# How a curvature-compensated laminate responds to changes

I put a paraelectric layer, whose capacitance falls with voltage, in series with an oxide layer, whose capacitance rises, and choose the thicknesses so that the quadratic voltage coefficient of the pair vanishes. Then I change one thing at a time: a thickness, the oxide permittivity, the temperature, the electrodes, or the charge at the inner interface. For each change I ask which way the capacitance curve bends, and by how much.

## The series rule

I take planar, uniform, non-conducting layers at a common temperature, and count charge and capacitance per unit area. The charge of each layer is a single-valued, odd function of its voltage $V_i$. Until the last section the interfaces carry no free charge, so Gauss's law gives every layer the same displacement $D$, equal to the electrode charge $Q$. Capacitance means differential capacitance:

$$c_i=\frac{dQ}{dV_i}=C_i\left(1+a_iV_i^2\right)+O(V_i^4).$$

Integration gives $Q=C_i(V_i+a_iV_i^3/3)$ through third order. Since the layers share $Q$, I invert this series:

$$V_i=\frac{Q}{C_i}-\frac{k_i}{3}Q^3+O(Q^5),\qquad k_i=\frac{a_i}{C_i^3}.\tag{1}$$

The voltages add, so the stack obeys a relation of the same form, with $1/C=\sum_i 1/C_i$ and with $\sum_i k_i$ in place of $k_i$. Its capacitance is therefore $c=C(1+aV^2)$ to second order in the total voltage $V$, where

$$a=C^3\sum_i k_i=\sum_i a_iw_i^3,\qquad w_i=\frac{C}{C_i}.\tag{2}$$

Here $w_i$ is the share of a small voltage that falls across layer $i$. Two of its three powers come from $V_i^2=w_i^2V^2$, and the third is the layer's share of the inverse capacitance. Layers of opposite curvature cancel when

$$\sum_i\frac{a_i}{C_i^3}=0.\tag{3}$$

Equation (2) divides each prediction into two parts. The sum of the $k_i$ fixes the sign of $a$, and the positive factor $C^3$ scales its size.

## The model and its balance point

Layer P stands for paraelectric (Ba,Sr)TiO₃ and layer H for HfO₂. Their constitutive laws and all their parameters, including the signs of the curvatures, are assumed, so the results belong to this model.

For layer P, of thickness $t_P$, I assume that the field is

$$E_P=\frac{D}{\varepsilon_0\varepsilon_P}+\beta D^3,\qquad \varepsilon_P=\frac{\Theta}{T-T_0},\qquad T>T_0,$$

where $\varepsilon_0$ is the vacuum permittivity. The assumed values are $\Theta$ = 60000 K, $T_0$ = 100 K, $\beta$ = 3 × 10⁹ V m⁵/C³ and $t_P$ = 20 nm. For layer H, of thickness $t_H$, I assume

$$\frac{dD}{dE_H}=\varepsilon_0\varepsilon_H\left(1+\gamma E_H^2\right),$$

with assumed values $\varepsilon_H$ = 20 and $\gamma$ = 0.2 nm²/V². I take $\beta$, $\gamma$ and $\varepsilon_H$ to be independent of temperature. The electrodes of the reference stack are ideal conductors.

Each layer has $C_i=\varepsilon_0\varepsilon_i/t_i$. Comparing $V_P=t_PE_P$ with Eq. (1) gives $k_P$, and $E_H=V_H/t_H$ gives $a_H=\gamma/t_H^2$ and hence $k_H$:

$$k_P=-3\beta t_P,\qquad k_H=\frac{\gamma\,t_H}{(\varepsilon_0\varepsilon_H)^3}.\tag{4}$$

Condition (3) becomes a condition on the thickness ratio,

$$\frac{t_H}{t_P}=\frac{3\beta(\varepsilon_0\varepsilon_H)^3}{\gamma},\tag{5}$$

which gives $t_H$ = 5.00 nm. At $T$ = 300 K, where $\varepsilon_P$ = 300, this reference stack has the following values.

| Layer | $C_i$ (F/m²) | $a_i$ (V⁻²) | $w_i$ |
|---|---|---|---|
| P | 0.133 | −0.422 | 0.211 |
| H | 0.0354 | 0.00801 | 0.789 |

The series capacitance is $C$ = 0.0280 F/m². The coefficient of P is 52.7 times that of H in magnitude, and the cubed voltage shares make up the difference. With ppm denoting $10^{-6}$, each layer contributes to $a$ a term of magnitude

$$A=a_Hw_H^3=-a_Pw_P^3=C^3k_H,$$

which is $A$ = 3939 ppm/V².

I mark quantities after a change with a prime and describe the change by three ratios: $h=k_H'/k_H$, $p=k_P'/k_P$ and $r=C/C'$. Equation (2) then reads

$$a'=A\,\frac{h-p}{r^3}.\tag{6}$$

In the predictions below, $A$, $w_P$ and $w_H$ keep their reference values.

## Predictions

### Change 1: a thicker oxide

I multiply $t_H$ by $1+\delta$, with $\delta$ = 0.1. The oxide's own coefficient $a_H$ falls as $t_H^{-2}$, but $C_H^{-3}$ rises as $t_H^3$, so $k_H$ grows. At fixed charge the oxide field is unchanged and acts over a greater length. The oxide therefore outweighs the paraelectric, and I expect a positive coefficient, equal to $A\delta$ = 394 ppm/V² to first order in $\delta$.

With $h=1+\delta$, $p=1$ and $r=1+w_H\delta$, Eq. (6) gives

$$a'=\frac{A\delta}{(1+w_H\delta)^3},$$

or 314 ppm/V². This lies below the first-order estimate because the thicker stack holds less charge at a given voltage.

The derivative of $a'$ with respect to $\delta$ is proportional to $1-2w_H\delta$. The coefficient thus peaks at $\delta=1/(2w_H)$ = 0.633, where it equals $\left(\tfrac23\right)^3\frac{A}{2w_H}$ = 739 ppm/V², and falls with further thickening.

### Change 2: a thicker paraelectric

I multiply $t_P$ by the same factor. Now the negative weight $k_P$ grows in magnitude, so I expect a negative coefficient, $-A\delta$ to first order. With $h=1$, $p=1+\delta$ and $r=1+w_P\delta$,

$$a'=-\frac{A\delta}{(1+w_P\delta)^3},$$

or −370 ppm/V². The magnitude exceeds that of change 1 because $w_P<w_H$: thickening P costs less capacitance than thickening H by the same fraction.

How far do the two thickness changes mirror each other? The plot shows $a'$ against $\delta$ for each, with the other layer at its reference thickness, ideal electrodes and $T$ = 300 K. The curves cross zero at the balance point with opposite slopes $\pm A$, but the oxide curve turns over at $\delta$ = 0.633, where it reaches 739 ppm/V², while the paraelectric curve keeps falling over the whole range shown.

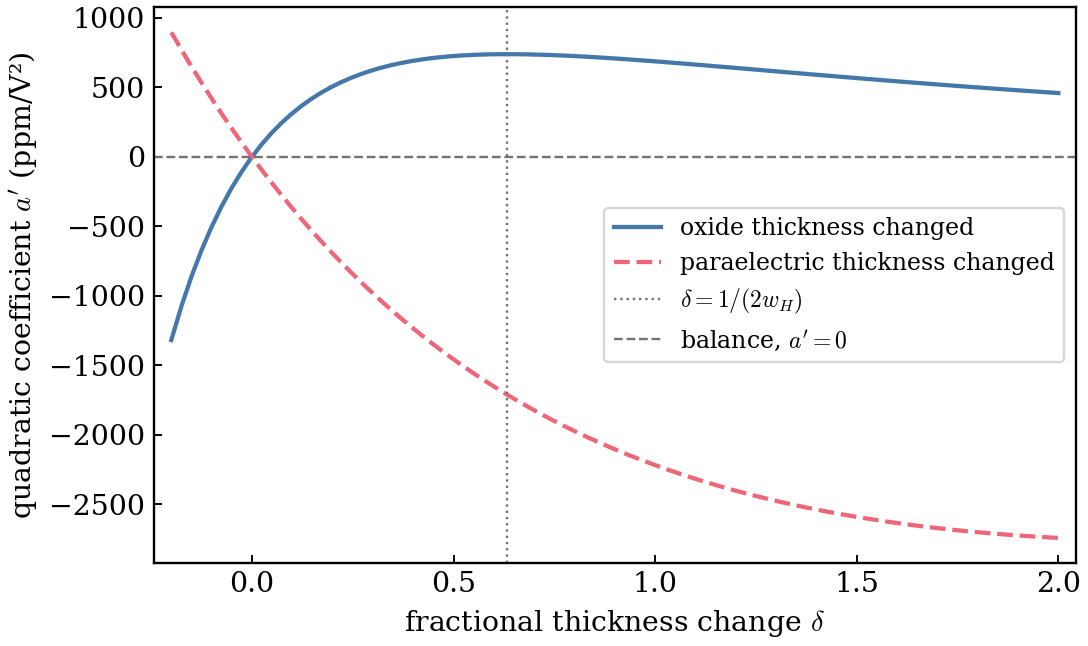

If both thicknesses grow by a common factor, then $h=p$ and the balance survives, in agreement with Eq. (5).

### Change 3: a higher oxide permittivity

I multiply $\varepsilon_H$ by $1+\delta$ at fixed $\gamma$ and $t_H$. A given charge now produces a weaker field in the oxide, and $k_H$ drops as $\varepsilon_H^{-3}$. The paraelectric prevails, so I expect a negative coefficient. To first order it is $-3A\delta$ = −1182 ppm/V², three times the response to a thickness error of the same fraction.

With $h=(1+\delta)^{-3}$, $p=1$ and $r=w_P+w_H/(1+\delta)$,

$$a'=A\,\frac{(1+\delta)^{-3}-1}{\left[w_P+w_H/(1+\delta)\right]^3},$$

or −1225 ppm/V². By Eq. (5), restoring the balance at the same $t_P$ takes an oxide thickness of 6.65 nm. The rebalanced oxide has its capacitance divided by $(1+\delta)^2$, so the stack rebalanced at fixed $t_P$ has a lower capacitance than the reference stack.

### Change 4: a higher temperature

I warm the stack to $T'$ = 360 K and define $\theta=(T'-T)/(T-T_0)$ = 0.300. The permittivity $\varepsilon_P$ is divided by $1+\theta$. The coefficient $a_P=-3\beta t_PC_P^3$ is then multiplied by $(1+\theta)^{-3}$ = 0.455.

The weaker curvature of P is offset by its larger share of the voltage, since the ratio $w_P/w_H$ rises by $1+\theta$ and enters Eq. (2) cubed. Equation (4) shows the same thing directly, because $k_P$ does not contain $\varepsilon_P$. Hence $h=p=1$, and I predict $a'=0$, while the capacitance is divided by $r=1+w_P\theta$ = 1.063.

This null rests on the premise that $k_P$ and $k_H$ are independent of temperature. If warming also multiplied $\beta$ by $1+\eta$, Eq. (6) would give $a'=-A\eta/r^3$.

A stack that is already out of balance does respond to warming. For the thick-oxide stack of change 1, $h-p$ stays at $\delta$ while $r$ rises to $1+w_H\delta+w_P\theta$. I expect its coefficient to stay positive and to shrink, by a factor of 0.843, to 264 ppm/V².

### Change 5: electrodes with a finite capacitance

I represent screening in the two electrodes together by a voltage-independent series capacitance, assumed to be $C_e$ = 0.2 F/m². This element has $k_e=0$, so it adds nothing to the sum in Eq. (3). I predict that the balanced stack keeps $a'=0$, with its capacitance divided by $r=1+C/C_e$ = 1.140.

For the thick-oxide stack, $r$ rises to $1+w_H\delta+C/C_e$. Its coefficient keeps its sign and is multiplied by 0.694, giving 218 ppm/V². A linear series element thus reduces an existing curvature by the cube of the factor by which it reduces the capacitance.

## Calculation without the expansion

To check the predictions I return to the two constitutive laws and use the oxide voltage as the parameter. With the values appropriate to each changed stack, and $1/C_e=0$ for ideal electrodes,

$$Q=C_H\left(V_H+\tfrac13a_HV_H^3\right),\qquad V=V_H+\left(\frac1{C_P}+\frac1{C_e}\right)Q+\beta t_PQ^3,\tag{7}$$

$$\frac1c=\frac{1}{C_H(1+a_HV_H^2)}+\frac1{C_P}+\frac1{C_e}+3\beta t_PQ^2.\tag{8}$$

All coefficients in Eq. (7) are positive, so $V$ increases monotonically with $V_H$ and the root is unique. I solve for it at a probe voltage $V_*$ = 0.1 V, evaluate Eq. (8), and form

$$a_*=\frac{c(V_*)/c(0)-1}{V_*^2}.$$

| Stack | $C'/C$ | Predicted $a'$ (ppm/V²) | Calculated $a_*$ (ppm/V²) |
|---|---|---|---|
| Reference | 1 | 0 | -0.33 |
| Thicker oxide | 0.927 | 313.60 | 313.35 |
| Thicker paraelectric | 0.979 | -370.01 | -370.30 |
| Higher oxide permittivity | 1.077 | -1224.73 | -1225.00 |
| Warmer | 0.941 | 0 | -0.24 |
| Finite $C_e$ | 0.877 | 0 | -0.17 |
| Thicker oxide, warmer | 0.876 | 264.38 | 264.20 |
| Thicker oxide, finite $C_e$ | 0.820 | 217.56 | 217.43 |

Each nonzero prediction has the calculated sign and matches the calculated size to better than one percent. In every row $a_*$ lies slightly below $a'$, which I trace to the next order in voltage.

## The fourth-order remainder

In this section the symbols in the expansions refer to whichever stack is considered. With $u=Q/C_H$, inverting the oxide law one order further gives

$$V_H=u-\tfrac13a_Hu^3+\tfrac13a_H^2u^5+O(u^7).$$

The assumed paraelectric law has no fifth-order term. Setting $v=Q/C$, so that $u=w_Hv$, I add the voltages and differentiate:

$$\frac Cc=\frac{dV}{dv}=1-av^2+\tfrac53a_H^2w_H^5v^4+O(v^6).$$

Substituting $v=V+aV^3/3+O(V^5)$ and taking the reciprocal yields

$$\frac cC=1+aV^2+gV^4+O(V^6),\qquad g=\tfrac53\left(a^2-a_H^2w_H^5\right).\tag{9}$$

The term $gV_*^2$ reproduces the difference $a_*-a'$ in every row to better than one percent.

For the reference stack, $g$ = −32.8 ppm/V⁴. If I raise the voltage to $V_1$ = 1 V, I therefore expect the balanced capacitance to fall, with a relative change $gV_1^4$ = −32.8 ppm. Equations (7) and (8) give −32.5 ppm.

Change 1 supplies a term of the opposite sign. To leading order, the two offset each other at $V_1$ when $A\delta=-gV_1^2$, that is, for $\delta=\tfrac53a_Hw_H^2V_1^2$ = 0.00832. With this extra oxide thickness, Eqs. (7) and (8) give a relative change at $V_1$ of 0.44 ppm, less than a tenth of the previous magnitude.

## Change 6: fixed charge between the layers

Finally I drop the premise of a common displacement and place a fixed sheet charge $\sigma$ between the layers of the reference stack. I define $V$ as the potential of the electrode on P minus that of the electrode on H, and $Q$ as the charge on the electrode on P. Gauss's law gives $D_P=Q$ and $D_H=Q+\sigma$.

The inverse capacitances of the two layers are still parabolas of opposite curvature in $Q$, but their vertices no longer coincide. I expect their sum to be a tilted line. At zero bias the layer voltages sum to zero, so $D_P=-w_H\sigma$ and $D_H=w_P\sigma$ to first order in $\sigma$. For positive $\sigma$, a small positive voltage then drives the paraelectric back toward its capacitance maximum and the oxide further along its rising branch, so the capacitance should increase with $V$.

Differentiating Eq. (1) for each layer and using $k_P=-k_H$, I find, to second order in $Q$ and $\sigma$ together,

$$\frac1c=\frac1C-k_PQ^2-k_H(Q+\sigma)^2=\frac1C-k_H\left(2\sigma Q+\sigma^2\right).$$

The $Q^2$ terms still cancel. Since $d\ln c/dV=-c^2\,d(1/c)/dQ$, the linear voltage coefficient at zero bias is, to first order in $\sigma$,

$$b=\left.\frac{d\ln c}{dV}\right|_{V=0}=2k_HC^2\sigma=\frac{2A\sigma}{C}.\tag{10}$$

For an assumed density of 10¹² positive elementary charges per cm², Eq. (10) predicts $b$ = 451 ppm/V.

For the calculation I let the first of Eqs. (7) give $Q+\sigma$ instead of $Q$, keep the other relations, and solve at $\pm V_*$. The slope $\ln[c(V_*)/c(-V_*)]/(2V_*)$ comes out as 451 ppm/V, confirming the sign and size. A stack that satisfies Eq. (3) thus acquires from interface charge a linear voltage coefficient with the sign of $\sigma$.